# Reading the donor radius from a binding-energy curve

These are donors in three model monolayers, each treated as a thin polarizable sheet with screening length $r_0$ and effective mass $m$. The energies are variational, with trial function $e^{-r/a}$. The radius $a$ isn't plotted, but we can get it from the right-hand panel.

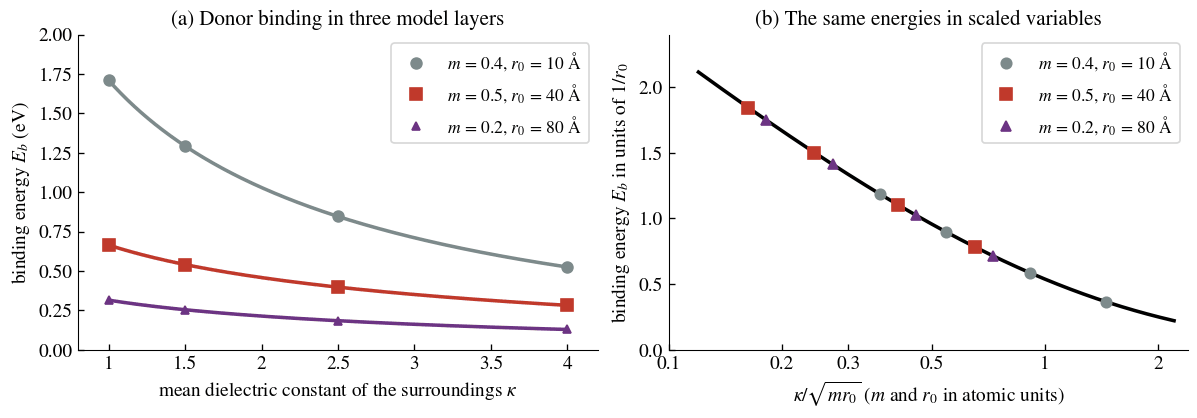

Stay with panel (b), and look at the slope rather than the height. At fixed $r_0$ the potential depends only on $\kappa r$, so changing $\kappa$ acts on it like a stretch of length. The virial theorem then gives $dE_b/d\ln\kappa=-2T$, and the optimized trial state obeys this too. Its kinetic energy is $T=1/(2ma^2)$ in atomic units. Call the downward slope per unit of natural logarithm $S$. Then

$$a=\frac{\sqrt{r_0/m}}{\sqrt{S}}.$$

Take the two leftmost red squares. They are one layer at $\kappa=1$ and $1.5$, so their horizontal separation is $\ln 1.5=0.41$. Read the drop between them and divide. For this layer $\sqrt{r_0/m}$ is 6.5 Å, and you should land near 7 Å.

Now you do the two rightmost grey circles, $\kappa=2.5$ and $4$. The separation is $\ln 1.6=0.47$, and $\sqrt{r_0/m}$ is 3.6 Å. Your drop should give a little over 5 Å.

Compare each radius with its own $\sqrt{r_0/m}$. That length is the floor, reached when $S$ rises to 1 and the electron sits wholly in the logarithmic part of the well. There, the surroundings shift the energy but leave the orbit alone. The red donor is within a tenth of its floor; the grey one is almost half as large again as its own. So the bend of the black curve is the orbit growing out of the sheet's logarithmic well.

Both radii are comparable to the thickness of a real layer, so treat them as sheet-model estimates.